# Frozen orbitals in the real-to-complex instability of a degenerate pair

Two electrons occupy the real orbital $x$ of a cylindrically degenerate pair $x,y$ with exchange integral $K$. If the orbitals are confined to the span of $x$ and $y$, this closed-shell determinant has the stability roots $0$ (real singlet), $-2K$ (complex) and $-4K$ (triplet), and the complex orbital $(x+iy)/\sqrt2$ lowers the energy by $K$. The confinement is the frozen-orbital assumption. When it is dropped in the model of the carbon $2p^2$ shell defined below, the zero root survives. Through order $Z^0$ in the model's core charge $Z$, and relative to frozen $p$ orbitals with the radial function that is optimal for $x^2$, the complex instability weakens and the triplet instability strengthens.

## The frozen derivation

**1. On the conventions.** Atomic units are used unless a unit is named. The Hamiltonian is nonrelativistic and spin-free. Its one-electron part $h$ is real and is symmetric under rotations about the $z$ axis and reflections in planes containing that axis. The orthonormal orbitals $x$ and $y$ transform like the coordinates of the same name. Repulsion integrals are written

$$(ab|cd)=\iint \frac{a^*(1)\,b(1)\,c^*(2)\,d(2)}{r_{12}}\,d^3r_1\,d^3r_2 ,$$

with $J_{xx}=(xx|xx)$, $J_{xy}=(xx|yy)$ and $K=(xy|xy)$. A determinant with a spin-up electron in $a$ and a spin-down electron in $b$ has the energy

$$E=h_{aa}+h_{bb}+(aa|bb). \tag{1}$$

Its value for $a=b=x$ is called $E_x$.

**2. On the relation $K=\tfrac12(J_{xx}-J_{xy})$.** The orbital $(x+y)/\sqrt2$ is a rotated copy of $x$, so it has the same self-repulsion. Its density is $\tfrac12(x^2+y^2)+xy$, and the integrals $(xx|xy)$ and $(yy|xy)$ vanish by reflection. Hence $J_{xx}=\tfrac12(J_{xx}+J_{xy})+K$, which is the relation.

**3. On the three roots.** Three paths lead away from $x^2$, each with an angle $t$. Write $\sigma=\sin^2 2t$.

| Path | $a$ | $b$ | $E-E_x$ |
|---|---|---|---|
| real | $x\cos t+y\sin t$ | $a$ | $0$ |
| complex | $x\cos t+iy\sin t$ | $a$ | $-K\sigma$ |
| triplet | $x\cos t+y\sin t$ | $x\cos t-y\sin t$ | $-2K\sigma$ |

The last column follows from (1). The one-electron energy is constant because $h_{xx}=h_{yy}$ and $h_{xy}=0$. Every density contains $x^2\cos^2t+y^2\sin^2t$, whose self-repulsion is $J_{xx}-\tfrac12(J_{xx}-J_{xy})\sigma=J_{xx}-K\sigma$. The cross density $\pm xy\sin2t$ adds $K\sigma$ on the real path, is absent on the complex path, and adds $-K\sigma$ on the triplet path.

A root $\lambda$ is defined by $E=E_x+2\lambda t^2+O(t^4)$. Since $\sigma=4t^2+O(t^4)$, the roots are $0$, $-2K$ and $-4K$. The complex path has its minimum at $t=\pi/4$, where the repulsion is $J_{xx}-K=J_{xy}+K$.

**4. On carbon, $K=3F_2$ and the label $^1D$.** Let $x$ and $y$ be $p$ orbitals with a common normalised radial function $R$. The Slater integrals are

$$F^{(k)}=\iint R^2(r_1)\,R^2(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,r_1^2r_2^2\,dr_1\,dr_2 ,$$

and $F_0=F^{(0)}$, $F_2=F^{(2)}/25$. The angular coefficients derived in comment 9 give $J_{xx}=F_0+4F_2$ and $J_{xy}=F_0-2F_2$, so $K=3F_2$. At the complex minimum both electrons have $m=+1$. The state is a singlet with $M_L=2$, which is $^1\Delta$ in cylindrical symmetry and $^1D$ in the configuration $p^2$. Its repulsion is $J_{xy}+K=F_0+F_2$.

**5. On where the assumption enters.** Comment 3 used it twice: to keep $h_{aa}+h_{bb}$ constant, and to express every repulsion through one set of integrals $J_{xx}$, $J_{xy}$, $K$. Free variation of (1) gives instead

$$(h+V_b)\,a=\varepsilon_a\,a ,$$

where $V_b$ is the Coulomb potential of the density $|b|^2$. This potential changes along the complex and triplet paths, so the shape of $a$ responds. In an atom $V_b$ has a quadrupole part, which can alter the radial function of a $p$ orbital and can also mix in an $f$ function.

Releasing the orbitals lowers both the real and the complex determinant. The frozen lowering $K$ is the difference of their energies, so the variational principle does not fix the sign of its correction.

## Dropping the assumption

**6. On the model.** The carbon nucleus and the four inner $s$ electrons are replaced by a fixed point charge $Z$, so that $h=-\tfrac12\nabla^2-Z/r$. The assumed value is $Z$ = 3.5, and the numbers below belong to this model. Orbitals are restricted to odd parity. This keeps them orthogonal to every $s$ function and makes $2p$ the lowest available level.

With the scaled radius $\rho=Zr$, equation (1) becomes

$$E=Z^2\left[(h_0)_{aa}+(h_0)_{bb}\right]+Z\,(aa|bb),\qquad h_0=-\tfrac12\nabla_\rho^2-\frac1\rho , \tag{2}$$

where the integrals are now taken in the scaled coordinates. The $2p$ level of $h_0$ has the energy $\varepsilon=-\tfrac18$ and the orbitals

$$\frac{u(\rho)}{\rho}\,Y_{\mathbf n},\qquad u=\frac{\rho^2e^{-\rho/2}}{\sqrt{24}},\qquad Y_{\mathbf n}=\sqrt{\frac{3}{4\pi}}\;\mathbf n\cdot\hat{\mathbf r},$$

with $\mathbf n$ a complex unit vector. The frozen splittings are of order $Z$. The first correction will be of order $Z^0$.

**7. On the relaxation energy.** Let $a_0$ and $b_0$ be the $2p$ orbitals at a point $t$ of one of the paths, with vectors $\mathbf n_a$ and $\mathbf n_b$. Write

$$a=\sqrt{1-\langle\chi_a|\chi_a\rangle}\;a_0+\chi_a ,$$

with $\chi_a$ orthogonal to all three $2p$ orbitals, and likewise for $b$. The angle $t$ thus fixes the direction of the $2p$ component, and $\chi_a$ is free. It changes (2) by

$$Z^2\langle\chi_a|h_0-\varepsilon|\chi_a\rangle+2Z\,\mathrm{Re}\,\langle\chi_a|V_b\,a_0\rangle+O(Z\chi^2),$$

where $V_b$ is now the scaled potential of $|b_0|^2$. On odd functions orthogonal to the $2p$ level, $h_0-\varepsilon$ is positive. Let $G$ be its inverse on that space, and let $G$ vanish on the $2p$ level. The minimum lies at $\chi_a=-GV_ba_0/Z$, so the terms $O(Z\chi^2)$ are of order $1/Z$.

The two electrons contribute equally, because $a_0=b_0$ on the first two paths and a reflection exchanges them on the third. Therefore

$$E=-\frac{Z^2}{4}+Z\,(a_0a_0|b_0b_0)-2\,\langle V_ba_0|G|V_ba_0\rangle+O(1/Z). \tag{3}$$

**8. On the potential of a $p$ electron.** The angular density of $b_0$ is $(1+3\,\hat{\mathbf r}\cdot Q\,\hat{\mathbf r})/4\pi$, where

$$Q=\mathrm{Re}\,(\mathbf n_b\mathbf n_b^\dagger)-\tfrac13\mathbb 1$$

is real, symmetric and traceless. In the multipole expansion of $1/r_{12}$ a density component of rank $k$ acquires the factor $1/(2k+1)$. This gives

$$V_b=v_0(\rho)+v_2(\rho)\,W,\qquad W=\tfrac35\,\hat{\mathbf r}\cdot Q\,\hat{\mathbf r},\qquad v_k=\int_0^\infty\frac{\rho_<^k}{\rho_>^{k+1}}\,u^2(\rho')\,d\rho' .$$

The integrals are elementary:

$$v_0=\frac1\rho-e^{-\rho}\left(\frac1\rho+\frac34+\frac\rho4+\frac{\rho^2}{24}\right),$$

$$v_2=\frac{30}{\rho^3}-e^{-\rho}\left(\frac{30}{\rho^3}+\frac{30}{\rho^2}+\frac{15}{\rho}+5+\frac{5\rho}{4}+\frac{5\rho^2}{24}\right).$$

Their averages over $u^2$ are $\bar v_0=\tfrac{93}{512}$ and $\bar v_2=\tfrac{45}{512}$. The unrelaxed Slater integrals are $F^{(k)}=Z\bar v_k$.

**9. On the angular bookkeeping.** The product $WY_{\mathbf n_a}$ couples rank two with rank one and is odd, so it consists of an $\ell=1$ part and an $\ell=3$ part. The spherical average of four components of $\hat{\mathbf r}$ is the sum of the three pairings of Kronecker deltas divided by $3\cdot5$. For six components it is the sum of the fifteen pairings divided by $3\cdot5\cdot7$.

The first rule shows that the $\ell=1$ part is $Y_{\mathbf m}$ with $\mathbf m=\tfrac{6}{25}Q\mathbf n_a$. The second gives the squared norm of the whole product as $\tfrac{9}{875}\left(2\operatorname{tr}Q^2+8\,\mathbf n_a^\dagger Q^2\mathbf n_a\right)$. The mean $c$ of $W$ in the orbital $a_0$, and the squared norms $w_p$ and $w_f$ of the two parts, are then

$$c=\frac{6}{25}\,\mathbf n_a^\dagger Q\mathbf n_a,\qquad w_p=\frac{36}{625}\,\mathbf n_a^\dagger Q^2\mathbf n_a,\qquad w_f=\frac{90\operatorname{tr}Q^2+108\,\mathbf n_a^\dagger Q^2\mathbf n_a}{7\cdot625}.$$

On the complex path $\mathbf n_a=(\cos t,\,i\sin t,\,0)$, and $Q$ is diagonal with entries $\cos^2t-\tfrac13$, $\sin^2t-\tfrac13$ and $-\tfrac13$. Hence $\mathbf n_a^\dagger Q\mathbf n_a=\mathrm{tr}\,Q^2=\tfrac23-\tfrac12\sigma$ and $\mathbf n_a^\dagger Q^2\mathbf n_a=\tfrac49-\tfrac5{12}\sigma$.

On the triplet path $Q\mathbf n_a=\mathbf n_b\cos2t-\tfrac13\mathbf n_a$. Hence $\mathbf n_a^\dagger Q\mathbf n_a=\tfrac23-\sigma$, $\mathrm{tr}\,Q^2=\tfrac23$ and $\mathbf n_a^\dagger Q^2\mathbf n_a=\tfrac49-\tfrac13\sigma$. On the real path $Q$ and $\mathbf n_a$ rotate together, and the three quantities keep their values at $t=0$.

| Path | $25\,c$ | $625\,w_p$ | $7\cdot625\,w_f$ |
|---|---|---|---|
| real | $4$ | $16$ | 108 |
| complex | $4-3\sigma$ | $16-15\sigma$ | $108-90\sigma$ |
| triplet | $4-6\sigma$ | $16-12\sigma$ | $108-36\sigma$ |

For any common radial function the repulsion is $F^{(0)}+cF^{(2)}$. The point $\sigma=0$ gives $J_{xx}$. The end of the triplet path, where the two real orbitals are perpendicular, gives $J_{xy}$. These are the values used in comment 4.

**10. On the two channels of relaxation.** Since $h_0$ is spherical, $G$ acts separately on each $\ell$. There it is the inverse $G_\ell$ of $h_\ell-\varepsilon$, with

$$h_\ell=-\frac12\frac{d^2}{d\rho^2}+\frac{\ell(\ell+1)}{2\rho^2}-\frac1\rho .$$

Removing the $2p$ component from the $\ell=1$ part of $V_ba_0$ leaves $(s_0Y_{\mathbf n_a}+s_2Y_{\mathbf m})/\rho$, where $s_k=(v_k-\bar v_k)\,u$. The $\ell=3$ part has the radial source $v_2u$. Define the pure numbers

$$S_{kk'}=\langle s_k|G_1|s_{k'}\rangle,\qquad T=\langle v_2u|G_3|v_2u\rangle .$$

Both $S_{22}$ and $T$ are positive because $G$ is. Through order $Z^0$, equation (3) becomes

$$E=-\frac{Z^2}{4}+Z(\bar v_0+c\,\bar v_2)-2\left(S_{00}+2c\,S_{02}+w_pS_{22}+w_fT\right). \tag{4}$$

The $S$ terms describe radial relaxation, and the $T$ term describes the angular relaxation by $f$ admixture. The constant $S_{00}$ cancels from every energy difference.

**11. On evaluating $S$ and $T$.** Take the functions $\phi_j=\rho^{\ell+1}e^{-\rho/2}L_j^{2\ell+1}(\rho)$, where $L_j^{\alpha}$ is a generalised Laguerre polynomial. Laguerre's equation and orthogonality relation give

$$(h_\ell-\varepsilon)\,\phi_j=\frac{j+\ell-1}{2\rho}\,\phi_j,\qquad \int_0^\infty\frac{\phi_j\phi_{j'}}{\rho}\,d\rho=\frac{(j+2\ell+1)!}{j!}\,\delta_{jj'} .$$

Expand the solution $g$ of $(h_\ell-\varepsilon)g=s$ in the $\phi_j$ and project the equation on each of them. The result is

$$\langle s'|G_\ell|s\rangle=\sum_j\frac{2\,j!\;\langle s'|\phi_j\rangle\langle\phi_j|s\rangle}{(j+\ell-1)\,(j+2\ell+1)!}. \tag{5}$$

For $\ell=3$ the sum starts at $j=0$. For $\ell=1$ it starts at $j=1$, because $\phi_0$ is proportional to $u$ and the sources $s_k$ are orthogonal to $u$. Each overlap is a finite sum of integrals $\int_0^\infty\rho^ne^{-\beta\rho}d\rho=n!/\beta^{n+1}$. Sixteen terms of each series give

- $S_{02}$ = 0.01030,
- $S_{22}$ = 0.006552,
- $T$ = 0.02960.

A second route checks the truncation. Let $\omega$ be a nodeless solution of $(h_\ell-\varepsilon)\omega=0$ that decays at infinity. The equation for $g$ then reads $-\tfrac12\left[\omega^2(g/\omega)'\right]'=\omega s$, and an integration by parts gives

$$\langle s'|G_\ell|s\rangle=2\int_0^\infty\frac{P_{s'}P_s}{\omega^2}\,d\rho,\qquad P_s(\rho)=\int_\rho^\infty\omega\,s\;d\rho' .$$

For $\ell=1$ take $\omega=u$, and for $\ell=3$ take

$$\omega=e^{-\rho/2}\left(\rho^2+10\rho+60+\frac{240}{\rho}+\frac{600}{\rho^2}+\frac{720}{\rho^3}\right).$$

These integrals reproduce the three sums with a relative error below 1 × 10⁻⁵.

## The first correction

**12. On which $K$ is being corrected.** A frozen calculation needs a radial function. The convention here is to take the one that minimises the energy of $x^2$ among pure $p$ orbitals. By comments 7 and 10, with $\mathbf m=\tfrac4{25}\mathbf n_a$, it is $u+\delta u$ with

$$\delta u=-\frac1Z\,G_1\left(s_0+\tfrac{4}{25}s_2\right).$$

The integral $F^{(2)}$ contains four factors of the radial function, so it changes by $4Z\langle s_2|\delta u\rangle$. Through order $Z^0$,

$$K=3F_2=\frac{3}{25}Z\bar v_2-\frac{12}{25}\left(S_{02}+\frac{4}{25}S_{22}\right). \tag{6}$$

The second term changes the value of $K$. It leaves the frozen relations intact, since comments 3 and 4 hold for any radial function.

**13. On the relaxed paths.** The coefficients $c$, $w_p$ and $w_f$ are linear in $\sigma$. Equation (4) therefore keeps the frozen form $E=E_x-D\sigma$, where $E_x$ is now the relaxed energy of $x^2$. For the complex and triplet paths the table of comment 9 gives

$$D_c=\frac{3}{25}Z\bar v_2-\frac{12}{25}S_{02}-\frac{30}{625}S_{22}-\frac{36}{875}T,$$

$$D_t=\frac{6}{25}Z\bar v_2-\frac{24}{25}S_{02}-\frac{24}{625}S_{22}-\frac{72}{7\cdot625}T.$$

Substituting (6) removes both $Z\bar v_2$ and $S_{02}$:

$$\boxed{D_c=K+\frac{18}{625}S_{22}-\frac{36}{875}T,\qquad D_t=2\cdot K+\frac{72}{625}S_{22}-\frac{72}{7\cdot625}T.} \tag{7}$$

The complex orbital now lowers the energy by $D_c$. The roots, defined as before by the curvature along each path, are $0$, $-2D_c$ and $-2D_t$. The zero root persists at every order in $1/Z$, because the real path rotates the relaxed determinant rigidly and the Hamiltonian is invariant under that rotation.

**14. On the two signs.** At both ends of each path $w_p=c^2$, and the radial term in (7) equals $2(\Delta c)^2S_{22}$, where $\Delta c$ is the change of $c$ between the ends. It is positive because the reference function was optimised for $x^2$, so the radial gain falls to the other end. Had the radial function been optimised for the complex orbital, $\tfrac1{25}$ would replace $\tfrac4{25}$ in (6). The exchange integral would be $K'=K+\tfrac{36}{625}S_{22}$, and

$$D_c=K'-\frac{18}{625}S_{22}-\frac{36}{875}T .$$

The sign of the radial term thus depends on the reference, while the angular term is the same for both choices.

The angular term is negative because $w_f$ is six times as large for the real orbital as for $(x+iy)/\sqrt2$. The real determinant gains six times as much from $f$ admixture, which narrows the gap. On the triplet path $\Delta c$ is twice as large and the drop in $w_f$ is $\tfrac25$ as large. Its radial term is therefore four times that of the complex path, and its angular term is $\tfrac25$ of that of the complex path.

**15. On varying a single exponent.** For $R\propto re^{-\zeta r}$ the minimisation can be done without expanding in $1/Z$. The energy is

$$E=\zeta^2-Z\zeta+\gamma\zeta,\qquad \gamma=2(\bar v_0+c\,\bar v_2),$$

with the minimum $-(Z-\gamma)^2/4$ at $\zeta=(Z-\gamma)/2$. The exchange integral is $\kappa\zeta$ with $\kappa=6\bar v_2/25$, and $\gamma$ falls by $\kappa$ from the real to the complex orbital. If $\zeta_x$ is the best exponent for $x^2$, the lowering is $\kappa\zeta_x+\kappa^2/4$.

A small change of exponent adds to $u$ a combination of $\phi_0$ and $\phi_1$. Accordingly $\kappa^2/4$ equals the $j=1$ term of $\tfrac{18}{625}S_{22}$ in the series (5), which checks the coefficient in (7). This term supplies 59 % of the radial correction and none of the angular one.

## The size in the carbon model

**16. On the numbers.** For $Z$ = 3.5, equation (6) gives $F_2$ = 285 meV and $K=3F_2$ = 856 meV. Its first term alone, the value for the unscreened function $u$, is 1004 meV. Equation (7) gives the following values in meV.

| Quantity | Frozen | Radial term | Angular term | Relaxed |
|---|---|---|---|---|
| lowering by the complex orbital | 856.2 | 5.1 | -33.1 | 828.2 |
| real singlet root | 0 | 0 | 0 | 0 |
| complex root | -1712.5 | -10.3 | 66.3 | -1656.4 |
| triplet root | -3424.9 | -41.1 | 26.5 | -3439.5 |

On the complex path the angular term is 6.5 times the radial term in magnitude. The lowering therefore falls short of $K$ by 28.0 meV, or 3.3 %, and remains positive. A calculation restricted to radial relaxation would give a correction of the opposite sign.

On the triplet path the radial term is the larger one, and the root grows in magnitude by 0.43 %. The ratio of the triplet root to the complex root, which is two for frozen orbitals, becomes 2.08.

Only the fully relaxed complex curve rises above zero in the figure, which shows the change of $E-E_x$ through order $Z^0$ from its frozen value ($-K\sigma$ on the complex path, $-2K\sigma$ on the triplet path), with radial relaxation alone and with both terms of (7). At $t=\pi/4$ the $f$ admixture turns the complex shift from -5.1 meV into 28.0 meV, so this instability weakens. It moves the triplet shift from -20.5 meV to -7.3 meV without changing its sign.

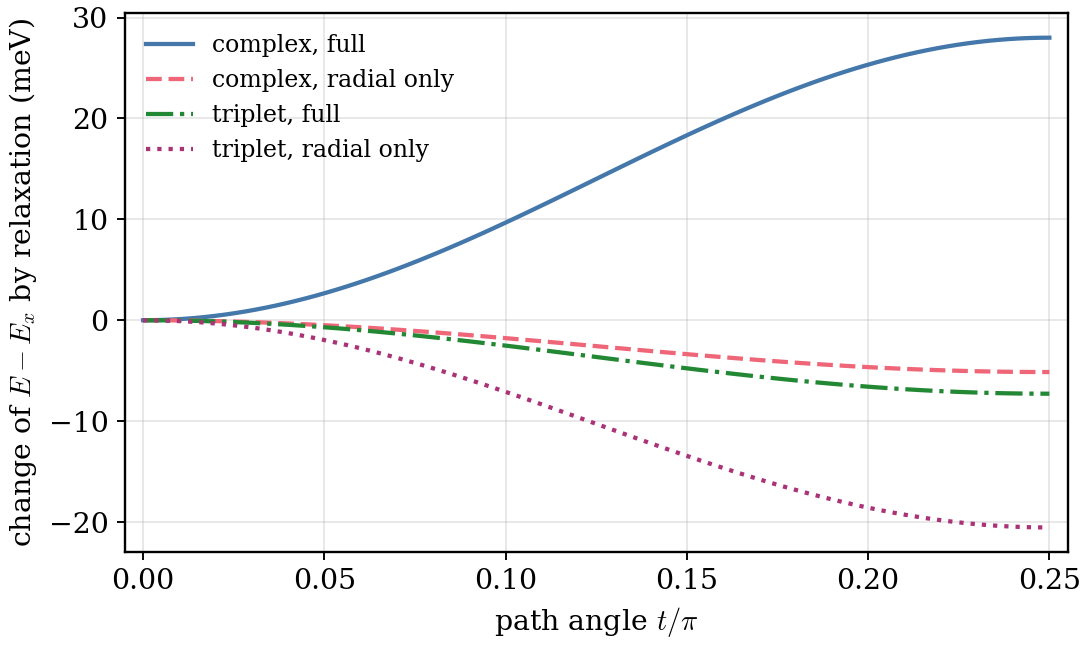

The corrections in (7) do not contain $Z$, so the assumed charge affects their relative size through $K$. A second assumed value, $Z$ = 4, gives $K$ = 1000 meV and a shortfall of 2.8 %.

**17. On what remains of the label $^1D$.** Radial relaxation keeps the complex determinant in the configuration $p^2$, so it remains a pure $^1D$ state. Angular relaxation adds an $f$ function with $m=+1$ to the orbital. To first order, the two-electron function then acquires the symmetrised product $p_{+1}f_{+1}$. The squared Clebsch–Gordan coefficients $\langle1\,1;3\,1|L\,2\rangle^2$ are $\tfrac1{21}$, $\tfrac5{12}$ and $\tfrac{15}{28}$ for $L$ equal to two, three and four.

The relaxed determinant is thus a singlet with $M_L=2$ but is no longer an eigenfunction of $\mathbf L^2$. By (4) it lies below the best pure $p^2$ $^1D$ function by $\tfrac{36}{7\cdot625}T$, which is 6.63 meV. The corresponding gain of the real determinant is 39.8 meV. The difference between these two gains is the angular term of $D_c$.

**18. On the range of the result.** Equation (7) holds through order $Z^0$ for a single determinant of two odd-parity orbitals in the field of a fixed point charge, with a spin-free nonrelativistic Hamiltonian. In it, $K$ is evaluated with the radial function that is optimal for $x^2$ among pure $p$ orbitals.